# Why the two costs of a polymer interface are equal at its equilibrium width

Take a flat interface between two strongly segregated, infinitely long polymers, in mean-field theory. Give it a hyperbolic-tangent composition profile of trial width $y$, defined as the inverse of the central slope of the volume fraction. With segment length $b$, segment volume $v$ and interaction parameter $\chi$, the excess free energy per area, over $k_BT$, is

$$F(y)=E+M,\qquad E=\frac{b^2}{6vy},\qquad M=\frac{\chi y}{4v}.$$

$E$ is the chain entropy lost to the composition gradient; $M$ is the cost of unlike contacts. The curves use $b=0.70$ nm and $v=0.18$ nm³, round values that represent no particular material.

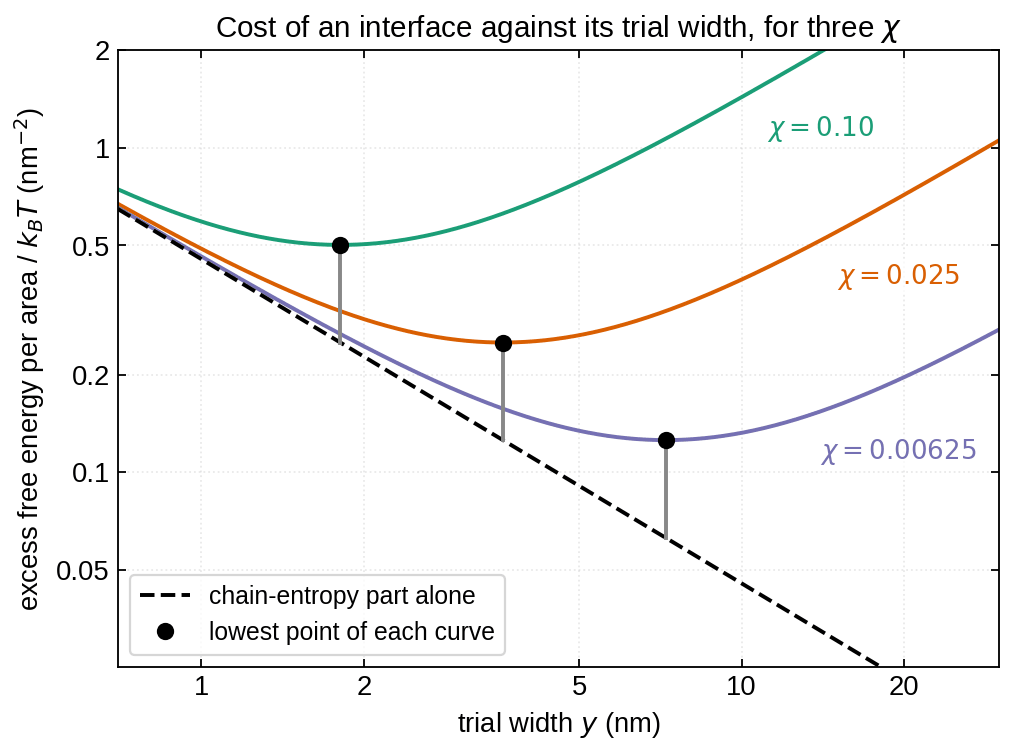

**Derivation.** Differentiate with respect to $\ln y$, the horizontal coordinate of the plot. Since $E\propto y^{-1}$ and $M\propto y$,

$$\frac{dF}{d\ln y}=-E+M .$$

The minimum, at $y=w$, therefore requires $E=M$. The ratio $M/E$ grows as $y^2$ and equals 1 at $w$, so everywhere

$$\frac{F(y)}{E(y)}=1+\left(\frac{y}{w}\right)^2,\qquad w=\frac{2b}{\sqrt{6\chi}} .$$

**Test at the minima.** On a logarithmic axis, a ratio is a length. Each grey bar runs from $E$ up to $F$ at $y=w$, so all three must be as long as the distance between the ticks 0.5 and 1. Lay a strip of paper against them.

**Test away from the minima.** Each step down in $\chi$ is a factor of four, which doubles $w$. The middle bar therefore stands at half the equilibrium width of the purple curve. There the formula gives $F/E=5/4$, so purple should cut the bar at a fraction

$$\frac{\ln(5/4)}{\ln 2}\approx 0.32$$

of its height. The left bar repeats the test with the orange curve, and adds a harder one: purple, now at a quarter of its equilibrium width, should cross less than a tenth of the way up.

**What the equality gives.** The height of each black dot is the interfacial tension $\gamma$ over $k_BT$, because the trial family contains the exact profile of this limit. Setting $F=2E$ at $w$ gives

$$\frac{\gamma w}{k_BT}=\frac{b^2}{3v}\approx 0.91\ \text{nm}^{-1},$$

with no $\chi$ in it. Multiply the two coordinates of any dot to check. Changing $\chi$ slides the minimum along a line parallel to the dashed one.

The equal split comes from the exponents, not from minimization alone. For costs varying as $y^{-p}$ and $y^{q}$, with $p,q>0$, the same derivative gives $pE=qM$, and the bars would span a factor $1+p/q$. Their measured factor of two thus gives $p=q$. The dashed line supplies the common value: it falls tenfold from $y=1$ to 10 nm, so $p=1$, and hence $q=1$.